Multiplet energies from single determinants: the Ziegler–Rauk–Baerends sum method

1. The model

Two electrons occupy a few fixed, real, orthonormal orbitals. They interact through a spin-independent repulsion v(|r₁ − r₂|), which is the Coulomb repulsion 1/|r₁ − r₂| unless another is named. The nucleus and all other electrons are represented by a fixed, spin-independent potential, and spin–orbit coupling is left out. The Hamiltonian H is restricted to the determinants of one configuration, and a multiplet energy means an eigenvalue of this restricted H. The one-electron energy is the same for all these determinants and is taken as the zero of energy. Formulas are in atomic units (hartree and Bohr radius a₀); numerical energies are given in eV.

A determinant is written

|a↑ b↓| = [a↑(1) b↓(2) − b↓(1) a↑(2)]/√2,

and its energy E(a↑ b↓) is the expectation value of H in it. Three integrals occur, each taken over r₁ and r₂:

J = ∫∫ a(r₁)² v b(r₂)²,
K = ∫∫ a(r₁)b(r₁) v a(r₂)b(r₂),
U = ∫∫ a(r₁)² v a(r₂)².

For the Coulomb repulsion K is positive, being twice the electrostatic self-energy of the charge distribution ab.

Between determinants |κ λ| and |μ ν| of spin orbitals, v has the matrix element ⟨κλ|v|μν⟩ − ⟨κλ|v|νμ⟩. The first label in each pair belongs to electron 1, and a term vanishes unless each electron has the same spin on both sides.

2. Two orbitals, four determinants

Put one electron in a and one in b. The determinants |a↑ b↑| and |a↓ b↓| have spin projection M = +1 and −1, so they belong to the triplet. Both terms of the matrix element survive:

E(a↑ b↑) = E(a↓ b↓) = J − K.

Predict: is |a↑ b↓| the singlet? Work out its matrix element with |a↓ b↑| before reading on.

On the diagonal the exchange term vanishes, so E(a↑ b↓) = J. Between the two determinants the direct term vanishes and the exchange term leaves −K. In the basis |a↑ b↓|, |a↓ b↑| the Hamiltonian is

[ J, −K ]
[ −K, J ].

Its eigenstates are

(|a↑ b↓| + |a↓ b↑|)/√2, with E_T = J − K,
(|a↑ b↓| − |a↓ b↑|)/√2, with E_S = J + K.

The first results from applying the spin-lowering operator to |a↑ b↑|, so it is the M = 0 triplet component. The second is the singlet. Thus |a↑ b↓| is half singlet and half triplet, and E(a↑ b↓) = (E_S + E_T)/2.

Predict: how can E_S be found from determinant energies, without an off-diagonal element?

Substitute E_T = E(a↑ b↑) and solve:

E_S = 2E(a↑ b↓) − E(a↑ b↑).   (1)

The right side is 2·J − (J − K) = J + K, which is the eigenvalue found above.

3. Three orbitals: the 3p² configuration of silicon

Let the fixed potential be spherical, and give the three 3p orbitals one normalised radial function R(r). With A = √(3/(4π)), they are

x = A R sin θ cos φ,  y = A R sin θ sin φ,  z = A R cos θ.

Two electrons in six spin orbitals form 15 determinants. By symmetry U is the same for each orbital, and J and K are the same for each pair.

Predict: are U, J and K independent?

They are not. The function (x + y)/√2 is a rotated p orbital, so its self-repulsion is U. Its density is (x² + y²)/2 + xy. The cross term between these two parts vanishes by reflection symmetry, which leaves U = (U + J)/2 + K, or

U = J + 2·K.   (2)

A reflection in a coordinate plane reverses the sign of one orbital and commutes with H. The pairs xy, yz and zx and the doubly occupied orbitals have four different patterns of signs under these reflections, so they do not mix. Each pair repeats Section 2, with a triplet at J − K and a singlet at J + K. That accounts for 12 states. In the remaining basis |x↑ x↓|, |y↑ y↓|, |z↑ z↓| the Hamiltonian is

[ U, K, K ]
[ K, U, K ]
[ K, K, U ].

Predict: what are its eigenvalues, and does one of them coincide with a level already found?

The equal-weight sum (|x↑ x↓| + |y↑ y↓| + |z↑ z↓|)/√3 has the eigenvalue U + 2·K = J + 4·K. The two combinations orthogonal to it have U − K = J + K, by (2), and so join the three singlets of the pairs.

The antisymmetric orbital products, such as x(1)y(2) − y(1)x(2), transform as a vector and have orbital angular momentum L = 1. The equal-weight sum is invariant under rotation and has L = 0. The other five symmetric products have L = 2. The complete spectrum is therefore

E(³P) = J − K (9 states),
E(¹D) = J + K (5 states),
E(¹S) = J + 4·K (1 state).   (3)

Predict: what fraction of |x↑ x↓| is ¹S?

Its overlap with the equal-weight sum is 1/√3. The fraction is 1/3, and the other 2/3 is ¹D. Three determinant energies now read

E₁ = E(x↑ y↑) = E(³P),
E₂ = E(x↑ y↓) = (1/2)E(³P) + (1/2)E(¹D),
E₃ = E(x↑ x↓) = (2/3)E(¹D) + (1/3)E(¹S).   (4)

Solving from the top down gives

E(³P) = E₁,
E(¹D) = 2E₂ − E(³P),
E(¹S) = 3E₃ − 2E(¹D) = 3E₃ − 4E₂ + 2E₁.   (5)

Insert E₁ = J − K, E₂ = J and E₃ = J + 2·K: all three eigenvalues (3) come back.

4. Numbers

For the Coulomb repulsion define the radial integrals

F⁽ᵏ⁾ = ∫∫ R(r₁)² R(r₂)² (sᵏ/tᵏ⁺¹) r₁² r₂² dr₁ dr₂,

where s is the smaller and t the larger of r₁ and r₂. A p orbital has the density R²(1 + 2P₂)/(4π), with the Legendre polynomial P₂ taken of the cosine of the angle from its axis. By the multipole expansion of the Coulomb repulsion, two such densities with axes at an angle γ repel with the energy F⁽⁰⁾ + (4/25)F⁽²⁾P₂(cos γ). Setting γ = 0 and γ = π/2, and using (2), gives

U = F⁽⁰⁾ + (4/25)F⁽²⁾,  J = F⁽⁰⁾ − (2/25)F⁽²⁾,  K = (3/25)F⁽²⁾.

As a model of the silicon 3p shell take R = N r² exp(−ζr), with N² = (2ζ)⁷/6! and an assumed exponent ζ = 1.4 in units of 1/a₀. All numbers below belong to this model. Putting s = wt and integrating over t gives

F⁽ᵏ⁾ = 4ζ [12!/(6!)²] ∫₀¹ w⁶⁺ᵏ (1 + w)⁻¹³ dw.

Hence F⁽⁰⁾ = 9.834 eV, F⁽²⁾ = 5.191 eV and K = 0.623 eV. The determinant energies are

E₁ = 8.796 eV,  E₂ = 9.419 eV,  E₃ = 10.665 eV.

Predict: will the ¹S energy lie inside the range spanned by these three numbers?

It lies above it, because E₃ is an average of the ¹S energy and the lower ¹D energy. Equations (5) give

E(³P) = 8.796 eV,  E(¹D) = 10.042 eV,  E(¹S) = 11.910 eV.

The ¹D term lies 2·K = 1.25 eV above ³P, and ¹S lies 3·K = 1.87 eV above ¹D. The ratio of the upper interval to the lower is 3/2, whatever R is.

5. The general statement

Suppose that all determinants of a configuration are built from one set of orbitals, and that the spin and spatial symmetries of H divide their span into multiplets Γ, each symmetry type occurring once. By Schur's lemma H is a constant E_Γ on each multiplet. With the projectors P_Γ this reads H = Σ E_Γ P_Γ, so that for any determinant D

E(D) = Σ w(D, Γ) E_Γ,  w(D, Γ) = ⟨D|P_Γ|D⟩,   (6)

with the sum over Γ. The weights are non-negative, add up to 1 and are fixed by symmetry, independently of v. If one chooses as many determinants as there are multiplets, with an invertible matrix of weights, (6) determines every E_Γ. Equations (4) are such a choice, and (1) and (5) are solutions of (6).

Predict: what is the sum of w(D, Γ) over all determinants, for a fixed Γ?

It is the trace of P_Γ, the number of states in the multiplet. The p² shell has six determinants like |x↑ y↑|, six like |x↑ y↓| and three like |x↑ x↓|. The weights in (4) give 6 + 6/2 = 9 for ³P, 6/2 + 3(2/3) = 5 for ¹D and 3(1/3) = 1 for ¹S, in agreement with (3).

6. Bringing in a spin-density functional

Predict: could a functional of the spin densities n↑ and n↓ be applied directly to the two M = 0 eigenstates of Section 2?

Their two determinants differ in both spin orbitals, so no one-electron operator connects them. Singlet and triplet therefore have the same spin densities, n↑ = n↓ = (a² + b²)/2. A single functional of these densities assigns one energy to both states and misses the splitting 2·K. The determinants |a↑ b↑| and |a↑ b↓|, however, have different spin densities.

The Ziegler–Rauk–Baerends method is the following prescription: evaluate each determinant energy in (6) with the spin-density functional, then solve for the multiplet energies.

The model contains a case in which this reproduces the eigenvalues. Take the contact repulsion v = g δ(r₁ − r₂) with g > 0. The Hartree energy of a determinant is then (g/2)∫(n↑ + n↓)² d³r. Its exchange energy is −(g/2)∫(n↑² + n↓²) d³r, because the density matrix of each spin at coincident points is the spin density. Their sum is a local functional:

E(D) = g ∫ n↑ n↓ d³r.   (7)

For this interaction J = K = g∫x²y² d³r, and (2) gives U = 3·K.

Predict: what do (7) and (5) give for the three terms?

The functional gives E₁ = 0, E₂ = K and E₃ = 3·K. The sum method turns these into 0, 2·K and 5·K, which are the eigenvalues (3) with J = K.

Compare direct insertion of the multiplet densities into (7). The M = 0 triplet gets (U + J)/2 = 2·K instead of 0. The ¹S state, with n↑ = n↓ = (x² + y² + z²)/3, gets (3·U + 6·J)/9 = 5·K/3 instead of 5·K. Formula (7) was derived for determinants, and the weights carry it over to the multiplets.

7. Local exchange with the Coulomb repulsion

Return to the Coulomb repulsion and the R of Section 4. Take as the functional the Hartree energy plus the local spin-density exchange energy of the two 3p electrons,

E_x = −C ∫ (n↑^(4/3) + n↓^(4/3)) d³r,  C = (3/2)(3/(4π))^(1/3).

A spin density A²R²f(u), where f is even and u is the cosine of the angle from its symmetry axis, contributes −X ∫₀¹ f^(4/3) du. Here

X = 4πC A^(8/3) ∫ R^(8/3) r² dr = 18.5 eV.

One orbital has f = u², and the angular integral is 3/11. The orbitals x and y in the same spin channel have f = 1 − u², and the integral is q = B(1/2, 7/3)/2 = 0.6119, with B the Euler beta function. The determinants |x↑ y↑| and |x↑ y↓| have the same total density, so their Hartree energies cancel in (5):

E(¹D) − E(³P) = 2(q − 6/11)X = 2.46 eV.

Now take another route. With p = (x + iy)/√2, the determinant |p↑ p↓| has orbital angular momentum projection 2 and is pure ¹D. Equation (6) requires E(p↑ p↓) = 2E₂ − E₁.

Predict: does the local exchange functional obey this relation?

The total density is again x² + y², and each spin has f = (1 − u²)/2. This route gives

E(¹D) − E(³P) = (1 − 2^(−1/3)) qX = 2.33 eV.

The two routes disagree, and both exceed the eigenvalue difference 2·K = 1.25 eV. With this functional the choice of determinants is therefore part of the method.

The splitting given by this functional also depends on whether closed shells are counted in the densities. An assumed 3s pair with the same R adds 1/3 to f in each spin channel. The first route then gives the smaller splitting

2X ∫₀¹ [(4/3 − u²)^(4/3) + (1/3)^(4/3) − 2(1/3 + u²)^(4/3)] du = 1.38 eV.

The splitting E(¹D) − E(³P) from both routes is plotted against the number nₛ of 3s electrons counted in the densities, treated as continuous, so that nₛ/6 is added to f in each spin channel at fixed R with ζ = 1.4/a₀. Without the 3s pair the routes give 2.46 eV and 2.33 eV. As the pair is included, both fall by much more than their difference, but they stay above the eigenvalue difference 2·K = 1.25 eV.

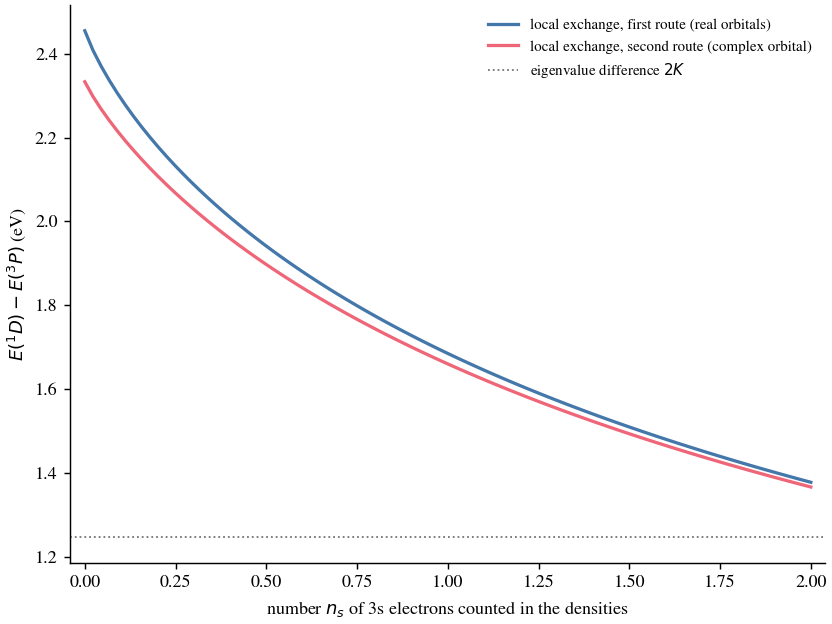

Predict: if a functional misses E₁, E₂ and E₃ by δ₁, δ₂ and δ₃, when are the splittings still right?

By (5) the errors of ³P, ¹D and ¹S are δ₁, 2δ₂ − δ₁ and 3δ₃ − 4δ₂ + 2δ₁. These are equal if and only if δ₁ = δ₂ = δ₃. Under the premises of Section 5, the sum method thus returns both p² splittings precisely when the functional gets the differences between the three determinant energies right.